## Optimum bandwidth of a digital phase-locked loop: solution key

**Problem.** A first-order digital loop generates an assumed frequency $f_0$ = 4 GHz from a noiseless reference at an assumed frequency $f_R$ = 100 MHz. Its time-to-digital converter (TDC) has a step $\Delta t$ = 10 ps. The free-running oscillator has a single-sideband phase noise $\mathcal L_1$ of −110 dBc/Hz at the offset $f_1$ = 1 MHz, falling as $1/f^2$. All these values are assumed parameters of a model loop. Find the bandwidth $f_c$ that minimizes the output phase variance $\sigma^2$, and the rms jitter $\sigma_t=\sigma/(2\pi f_0)$ at that bandwidth.

**Conventions and premises.** A one-sided phase density $S(f)$ gives the variance as $\int_0^\infty S\,df$. The quantity $\mathcal L(f)$ is the noise power per hertz in one sideband relative to the carrier, for small phase modulation; its value in dBc/Hz is $10\log_{10}(\mathcal L\cdot 1\,\mathrm{Hz})$. Referred to the output phase, the TDC has the flat one-sided density $S_0$, and the free-running oscillator has $K/f^2$.

The quantization error is uniform over one step, independent from cycle to cycle, and independent of the oscillator noise. The loop is linear. We take $f_c\ll f_R$, treat the loop as continuous with open-loop gain $f_c/(jf)$, and extend the flat density to all offsets.

### A wrong attempt

The following solution is **wrong**.

1. The quantization variance in output phase is $\sigma_q^2=(2\pi f_0\Delta t)^2/12$ = 0.00526 rad². The single-sideband floor is $\mathcal L_0=\sigma_q^2/f_R$, or -102.8 dBc/Hz.
2. Put $S_0=\mathcal L_0$ and $K=\mathcal L_1f_1^2$.
3. The variance $\sigma^2=(\pi/2)(S_0f_c+K/f_c)$ is least at $f_c=\sqrt{K/S_0}$ = 436 kHz.
4. There $\sigma^2=\pi\sqrt{KS_0}$ = 7.21 × 10⁻⁵ rad², so $\sigma_t$ = 338 fs (**wrong**).

### The symptom

Switch off the oscillator noise and find the TDC contribution in the time domain, where no spectral convention enters. In each reference cycle the loop removes a fraction $a$ of the measured phase error:

$$\phi_{n+1}=(1-a)\phi_n+a\,q_n ,$$

where $q_n$ is the quantization error. For small $a$ this becomes $\dot\phi=-af_R(\phi-q)$, so $a=2\pi f_c/f_R$ = 0.0274. Since $q_n$ is independent of $\phi_n$, the stationary variance $v$ obeys $v=(1-a)^2v+a^2\sigma_q^2$. Hence

$$v=\frac{a}{2-a}\,\sigma_q^2 ,$$

which is 7.31 × 10⁻⁵ rad². **The TDC alone exceeds the total of 7.21 × 10⁻⁵ rad² claimed for both sources together.**

The attempt assigns to the TDC the share $(\pi/2)\mathcal L_0f_c=a\sigma_q^2/4$. The recursion gives $4/(2-a)$ = 2.03 times as much. This ratio tends to 2 as $a\to0$, so treating the loop as continuous is not the cause.

### The faulty line

Line 2 inserts single-sideband values where one-sided phase densities are required. A small modulation $\phi=b\cos\Omega t$ has variance $b^2/2$, and to first order in $b$

$$\cos(\omega_0t+\phi)=\cos\omega_0t-\frac b2\left[\sin(\omega_0+\Omega)t+\sin(\omega_0-\Omega)t\right],$$

with $\omega_0=2\pi f_0$. Each sideband carries the relative power $b^2/4$, half the phase variance. Therefore

$$S(f)=2\mathcal L(f).$$

### The mended derivation

Line 2 must read

$$S_0=2\mathcal L_0=\frac{2\sigma_q^2}{f_R},\qquad K=2\mathcal L_1f_1^2 .$$

As a check, $S_0$ integrated from 0 to the Nyquist frequency $f_R/2$ returns $\sigma_q^2$. This also confirms the floor $\mathcal L_0$ of line 1.

The TDC noise reaches the output through $H=1/(1+jf/f_c)$, and the oscillator noise through $1-H$. The independent contributions add:

$$S_{\rm out}(f)=S_0\frac{f_c^2}{f^2+f_c^2}+\frac{K}{f^2}\,\frac{f^2}{f^2+f_c^2}=\frac{S_0f_c^2+K}{f^2+f_c^2}.$$

With $\int_0^\infty df/(f^2+f_c^2)=\pi/(2f_c)$,

$$\sigma^2=\frac\pi2\left(S_0f_c+\frac K{f_c}\right)=\pi\sqrt{KS_0}+\frac\pi2\left(\sqrt{S_0f_c}-\sqrt{\frac K{f_c}}\right)^2 .$$

The variance is least when the square vanishes, that is, when the two sources contribute equally:

$$\boxed{f_{c,\rm opt}=\sqrt{K/S_0},\qquad \sigma^2_{\min}=\pi\sqrt{KS_0}}$$

The answer is $f_{c,\rm opt}$ = **436 kHz** and $\sigma_t$ = **478 fs**. The bandwidth is below a hundredth of $f_R$, in keeping with the premise. The TDC share is now $(\pi/2)S_0f_c=a\sigma_q^2/2$, which agrees with the recursion for small $a$.

### Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $S_0$ (rad²/Hz) | 5.26 × 10⁻¹¹ | 1.05 × 10⁻¹⁰ |
| $K$ (rad² Hz) | 10 | 20 |
| Optimum bandwidth (kHz) | 436 | 436 |
| Minimum variance (rad²) | 7.21 × 10⁻⁵ | 1.44 × 10⁻⁴ |
| Rms jitter (fs) | 338 | 478 |

The missing factor cancels in $K/S_0$, so the bandwidth does not reveal the slip. The variance is too small by a factor of 2, or 3.01 dB, and the jitter is too small by a factor of $\sqrt2$, or 29.3 % of the correct value. Because $\sigma^2_{\min}\propto\sqrt{S_0}\propto\Delta t/\sqrt{f_R}$, reaching the claimed jitter with the same oscillator and the same reference frequency requires half the TDC step, 5.0 ps, and twice the bandwidth.

The wrong and the mended jitter have their minima at the same bandwidth, 436 kHz, but the wrong curve lies lower by a factor of $\sqrt2$ throughout. The plot shows $\sigma_t$ against $f_c$ for $\Delta t$ = 10 ps and $f_R$ = 100 MHz with the oscillator of the problem, together with the mended contribution of each source alone. These two contributions cross at the optimum, where each by itself already equals the 338 fs that the attempt claims for both.

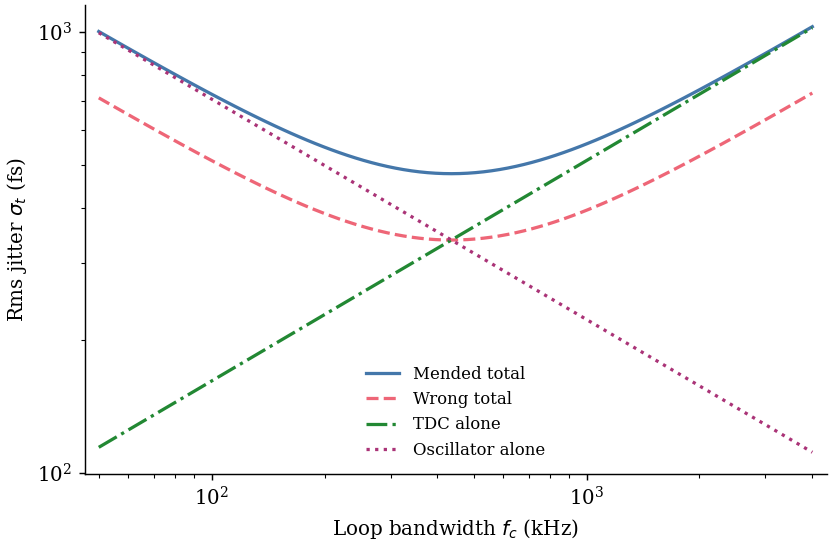

If the slip is made in one density and not the other, the bandwidth moves as well. It is $r$ times the optimum, with $r=\sqrt2$ when $S_0$ is halved and $r=1/\sqrt2$ when $K$ is halved. In either case the loop so tuned has

$$\frac{\sigma^2}{\sigma^2_{\min}}=\frac12\left(r+\frac1r\right)=\frac{3}{2\sqrt2},$$

a variance 6.1 % above the minimum.